# Contact-angle titration of an ionizable oxide: limits and scaling

**At the formula.** A drop of aqueous electrolyte rests in equilibrium on a flat, rigid, insoluble oxide at temperature $T$. The angle $\theta$, measured through the liquid, obeys Young's law, $\gamma\cos\theta=\gamma_{SV}-\gamma_{SL}$. The liquid-vapour tension $\gamma$ and the solid-vapour tension $\gamma_{SV}$ are taken to be independent of pH. Let $e>0$ be the elementary charge, $k$ Boltzmann's constant and $\sigma_0$ the charge per area from protons bound or released by the oxide. At the point of zero charge (pzc), $\sigma_0=0$ and $\theta=\theta_0$. As long as a finite angle exists,

$$\cos\theta-\cos\theta_0=-\frac{kT\ln 10}{e\gamma}\int_{\mathrm{pzc}}^{\mathrm{pH}}\sigma_0\,d\mathrm{pH}'. \tag{1}$$

**At "fixed supporting electrolyte".** The solution is ideal and contains K⁺, H⁺, Cl⁻ and OH⁻, and pH is the negative decimal logarithm of the H⁺ concentration in mol/L. The salt ions do not bind. Mobile ions follow Boltzmann's distribution in the mean potential, so a species of bulk number density $n_i$ has a diffuse excess $n_ig_+$ if it is a cation and $n_ig_-$ if it is an anion, with common lengths $g_\pm$. With $d\mu_i=kT\,dn_i/n_i$, the Gibbs adsorption equation at constant temperature and zero surface excess of water reads

$$d\gamma_{SL}=-\frac{\sigma_0}{e}\,d\mu_{\mathrm H}-kT\,(g_+\,dn_++g_-\,dn_-),$$

where $n_\pm$ are the total bulk densities of cations and anions. The last term vanishes when $n_+=n_-=n$ is held fixed: acid replaces K⁺ by H⁺, and base replaces Cl⁻ by OH⁻. At 1 mM this path reaches down to pH 3. Inserting $d\mu_{\mathrm H}=-kT\ln 10\;d\mathrm{pH}$, integrating and applying Young's law gives (1).

**At $\sigma_0$: a charging law is needed.** Take $N$ independent sites per area, each in the state SOH₂⁺, SOH or SO⁻, with successive acid constants $\mathrm pK_+$ and $\mathrm pK_-$. Then $\mathrm{pzc}=(\mathrm pK_++\mathrm pK_-)/2$. With $\psi_0$ the surface potential relative to the bulk solution, define

$$u=(\mathrm{pH}-\mathrm{pzc})\ln 10,\qquad w=u+\frac{e\psi_0}{kT},\qquad \delta=2\times10^{\,\mathrm{pzc}-\mathrm pK_-}.$$

Mass action gives the three states the weights $\tfrac12\delta e^{-w}$, $1$ and $\tfrac12\delta e^{w}$. The net fraction of negative sites is

$$f=-\frac{\sigma_0}{eN}=\frac{\delta\sinh w}{1+\delta\cosh w}. \tag{2}$$

The substrate carries no charge. The countercharge lies in a Gouy–Chapman layer of relative permittivity $\varepsilon$, behind a charge-free Stern layer of capacitance $C$ per area. The potential $\psi_d$ at their boundary obeys $\psi_0-\psi_d=\sigma_0/C$ and Grahame's relation,

$$\sigma_0=\sigma_*\sinh\frac{e\psi_d}{2kT},\qquad \sigma_*=(8\varepsilon\varepsilon_0nkT)^{1/2}.$$

**At the dimensions.** Measure charge per area in $\sigma_*$, potential in $kT/e$ and tension in $kT\sigma_*/e$. With $s=-\sigma_0/\sigma_*$, the dimensional parameters combine into three groups:

$$M=\frac{eN}{\sigma_*},\qquad b=\frac{e\sigma_*}{CkT},\qquad B=\frac{kT\sigma_*}{e\gamma}.$$

Adding the potential drops and inverting (2), with $f=s/M$, gives

$$u=2\operatorname{arsinh}s+bs+w,\qquad w=\operatorname{artanh}f+\operatorname{arsinh}\frac{f}{\delta\sqrt{1-f^2}}. \tag{3}$$

Equation (1) becomes

$$\cos\theta-\cos\theta_0=BG,\qquad G=\int_0^u s\,du'.$$

The shape $G(u)$ is set by $\delta$, $M$ and $b$, while $B$ and $\theta_0$ convert it into an angle. The solid-liquid tension is lowered by $W=\gamma BG$.

**At "charging of either sign".** Integrating $s\,du$ over the three terms of (3) gives diffuse, Stern and site contributions, $G=G_D+G_S+G_N$:

$$G_D=2\left(\sqrt{1+s^2}-1\right),\quad G_S=\frac{bs^2}{2},\quad G_N=M\ln\frac{1+\delta\cosh w}{1+\delta}. \tag{4}$$

Each is even in $s$ and positive for $s\ne0$. Hence $\theta$ is greatest at the pzc and falls symmetrically on both sides. From here on take $u>0$.

**At the scaling exponents.** Integration by parts gives $G=su-\Phi(s)$, with $\Phi=\int_0^s u\,ds'$. Since $u$ increases with $s$, the equilibrium charge maximizes this expression at fixed $u$. A small change in $\Phi$ therefore changes $G$ by minus that amount, evaluated at the unperturbed $s$. This rule gives $\partial G/\partial\ln b=-G_S$ and $\partial G/\partial\ln M=G_N$. Using $W\propto\sigma_*G$ and $\sigma_*\propto n^{1/2}$, the exponents $\alpha_x=\partial\ln W/\partial\ln x$ at fixed pH are

$$\alpha_n=\frac{G_D}{2G},\qquad \alpha_C=\frac{G_S}{G},\qquad \alpha_N=\frac{G_N}{G}. \tag{5}$$

Thus $2\alpha_n+\alpha_C+\alpha_N=1$. Added salt increases $W$, but more slowly than $n^{1/2}$.

**At the numbers.** An aged chemical oxide on silicon, in 1 mM KCl at 298 K, is represented by a model surface. Its assumed parameters are $N=$ 5 nm⁻², pzc = 3, $\mathrm pK_-=$ 7, $C=$ 1 F/m² and $\theta_0=$ 30°, all constant during the titration. The liquid has the assumed values $\varepsilon=$ 78 and $\gamma=$ 72 mJ/m². All results below are the model's.

The scales are $\sigma_*=$ 3.70 mC/m² and $kT\sigma_*/e=$ 0.0950 mJ/m². The groups are $\delta=$ 2.00 × 10⁻⁴, $M=$ 217, $b=$ 0.144 and $B=$ 0.00132. Solving (3) and evaluating (4) and (5) gives:

| pH | $-\sigma_0$ (mC/m²) | $-\psi_0$ (mV) | $G$ | $\theta$ (degrees) | $\alpha_n$ | $\alpha_N$ |
|---|---|---|---|---|---|---|
| 4 | 0.566 | 8.40 | 0.141 | 29.98 | 0.08 | 0.82 |
| 5 | 2.28 | 32.2 | 0.951 | 29.86 | 0.18 | 0.60 |
| 6 | 5.66 | 67.9 | 3.32 | 29.49 | 0.25 | 0.45 |
| 7 | 11.8 | 108 | 8.56 | 28.68 | 0.27 | 0.37 |
| 8 | 22.3 | 150 | 18.9 | 27.01 | 0.27 | 0.32 |

The angle falls by 2.97°, more than half of that in the last pH unit. If HCl is added on top of the full KCl concentration, $n$ at pH 4 is higher by 10%. By (5), $W$ then rises by about 0.8%.

**At small $u$.** Put $p=\delta/(1+\delta)$ and $m=Mp$. Equation (2) expands as $f=pw+p(1-3p)w^3/6+\dots$, so (3) becomes $u=s/\chi-As^3+\dots$, with

$$\frac1\chi=2+b+\frac1m,\qquad A=\frac13+\frac{1-3p}{6m^3}.$$

Inverting and integrating,

$$G=\tfrac12\chi u^2+\tfrac14A\chi^4u^4+\dots$$

The three terms of $1/\chi$ are the inverse capacitances of diffuse layer, Stern layer and sites, in series and in units of $kT/(e\sigma_*)$. Near the pzc, $-e\psi_0/kT=(2+b)\chi u$. The crossover between a surface whose potential stays near zero and one whose potential follows the pH lies at $m=1/(2+b)$.

The model has $m=$ 0.0433, below this crossover, and $(2+b)\chi=$ 0.0849. The quartic term reaches a tenth of the quadratic one at 0.54 pH units from the pzc, so pH 4 is already past that point.

**At small $m$: control by the sites.** The function $\Phi$ is a sum of three non-negative parts, one for each term of (3). Keeping one part gives an upper bound on $G$, and the omitted parts give the first correction by the rule above. Keeping the sites means $w=u$ and $s=s_N=Mf(u)$, with $f(u)$ from (2). For $(2+b)s_N\ll\min(1,u)$,

$$G\simeq M\ln\frac{1+\delta\cosh u}{1+\delta}-\frac{2+b}{2}\,s_N^2.$$

The leading term makes $W$ proportional to $N$ and independent of salt. For $\delta\cosh u\ll1$ it is $M\delta(\cosh u-1)$, which grows tenfold per pH unit once $e^u\gg1$. At pH 4 the leading term is 0.175 and the corrected value 0.126, against the full 0.141.

**At large $m$ and small $b$: control by the diffuse layer.** Keeping the diffuse part gives the Nernst potential, $\psi_0=-kTu/e$, and $s=s_D=\sinh(u/2)$. For $(b+1/m)s_D\ll\min(1,u)$,

$$G\simeq2\left(\cosh\frac u2-1\right)-\frac12\left(b+\frac1m\right)s_D^2.$$

The leading term makes $W$ proportional to $n^{1/2}$ and independent of $N$, and it grows by $10^{1/2}$ per pH unit at large $u$. The model violates the condition: at pH 8 this bound is 314, against the full 18.9.

**At small and large $b$.** For small $b$ the rule gives $G\simeq G|_{b=0}-bs^2/2$. For $b\to\infty$ with $u$, $M$ and $\delta$ fixed, $s\to u/b$ and

$$G\simeq\frac{u^2}{2b}\left(1-\frac{2+1/m}{b}\right).$$

The leading term is $W=\tfrac12C(kTu/e)^2$, independent of both salt and site density. In the model $\alpha_C$ rises from 0.012 at pH 4 to 0.14 at pH 8.

**Between the limits: a cube-root law.** Let $m\ll1$, $1\ll s\ll M$ and $bs\ll1$. Protonated sites can then be dropped from (2), which gives $w=\ln[2f/(\delta(1-f))]$. With $\beta=b+1/M$, equation (3) expands as

$$u\simeq\ln\frac{8s^3}{M\delta}+\frac1{2s^2}+\beta s.$$

The diffuse layer supplies two powers of $s$ in the logarithm, and mass action supplies the third. With $s_c=\tfrac12(M\delta e^u)^{1/3}$, the solution is $s\simeq s_c[1-1/(6s_c^2)-\beta s_c/3]$. Equation (4) expands as $G\simeq3s-2-M\ln(1+\delta)+1/s+\beta s^2/2$, so

$$G\simeq3s_c-2-M\ln(1+\delta)+\frac1{2s_c}-\frac{\beta s_c^2}{2}.$$

In dimensional form the leading term is

$$W\simeq3kT\left(\frac{2\varepsilon\varepsilon_0kT\,nN}{e^2}\,10^{\,\mathrm{pH}-\mathrm pK_-}\right)^{1/3}.$$

Here $\alpha_n=\alpha_N=1/3$ and the pzc has dropped out. This term contains $N$ and $\mathrm pK_-$ in the single product $N\,10^{-\mathrm pK_-}$, so it cannot determine them separately. At pH 7, $3s_c=$ 11.3 and the corrected value is 8.37, against the full 8.56.

**At large $u$: saturation.** As $f\to1$, equation (2) gives $1-f\simeq(2/\delta)e^{-w}$, and so

$$s\simeq M\left[1-e^{-(u-u_1)}\right],\qquad u_1=2\operatorname{arsinh}M+bM+\ln\frac2\delta.$$

Because $|f|<1$, the slope $|d\cos\theta/d\mathrm{pH}|$ stays below $NkT\ln10/\gamma$, which is 0.658 in the model. At pH 8 the slope is 0.0183, corresponding to a net ionization of 2.78%.

**At the crossovers.** The charge grows locally by a factor $10^{1/D}$ per pH unit, where (2) and (3) give

$$D=\frac{du}{d\ln s}=\frac{2s}{\sqrt{1+s^2}}+bs+\frac{\sinh w\,(1+\delta\cosh w)}{\cosh w+\delta}.$$

For $e^{-2w}\ll1$ and $f\ll1$ the last term is close to 1. The diffuse term reaches 1 at $s=1/\sqrt3$, which marks the passage from site control towards the cube-root law; in the model this is pH 4.9. The Stern term reaches 3, the limiting sum of the other two, at $s=3/b$. Half ionization occurs at $s=M/2$. Equation (3) puts these last two points at the formal pH values 10.6 and 18.4, both above the titrated range.

Of the three crossovers, the first alone lies between pH 4 and 8. The values of $D$ are 1.29 at pH 4, 2.90 at pH 6 and 3.87 at pH 8, so no single power law in the proton concentration describes the charge over this range.

The pH is varied in the plot, which compares the full $G$ from (3) and (4) with its limiting forms at the model's fixed $\delta$, $M$ and $b$. The full curve lies just under the site bound at low pH and stays far below the diffuse-layer bound throughout. From the first crossover at pH 4.9 up to pH 8 the corrected cube-root law follows it closely, while the leading term $3s_c$ alone is too high.

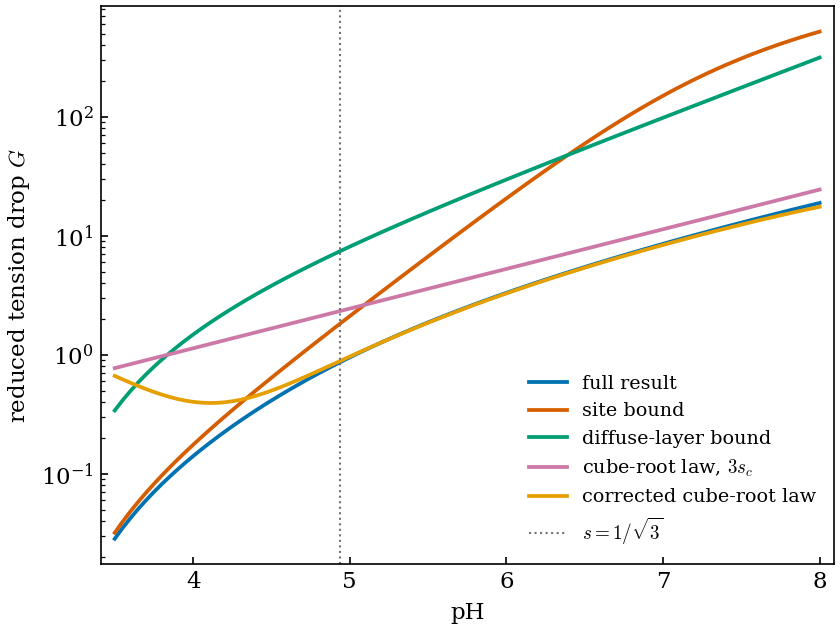

**At the conversion to an angle.** Put $X=BG$. Expanding the cosine about $\theta_0$ gives, in radians,

$$\theta-\theta_0\simeq-\frac{X}{\sin\theta_0}-\frac{X^2\cos\theta_0}{2\sin^3\theta_0},\qquad X\ll\sin^2\theta_0.$$

At pH 8, $X=$ 0.0249, and the two terms are −2.85° and −0.123°. For small $\theta_0$ the relation is instead $\theta^2\simeq\theta_0^2-2X$. The angle vanishes when $X=1-\cos\theta_0$, which ends the range of (1). If this happens at $\mathrm{pH}_w$, where the reduced charge is $s_w$, then $dG/du=s$ gives the approach

$$\theta\simeq\left[2Bs_w\ln10\,(\mathrm{pH}_w-\mathrm{pH})\right]^{1/2}.$$

With the other parameters unchanged, a surface with $\theta_0$ below 12.8° wets completely by pH 8.

**At reading the curve backwards.** Under the assumptions of (1), differentiating it gives the charge without use of the site model or the Stern and Grahame relations:

$$\sigma_0=\frac{e\gamma\sin\theta}{kT\ln10}\,\frac{d\theta}{d\mathrm{pH}}.$$

At $\theta=$ 30° and the assumed $\gamma$, a fall of one degree per pH unit corresponds to a negative charge of magnitude 10.6 mC/m².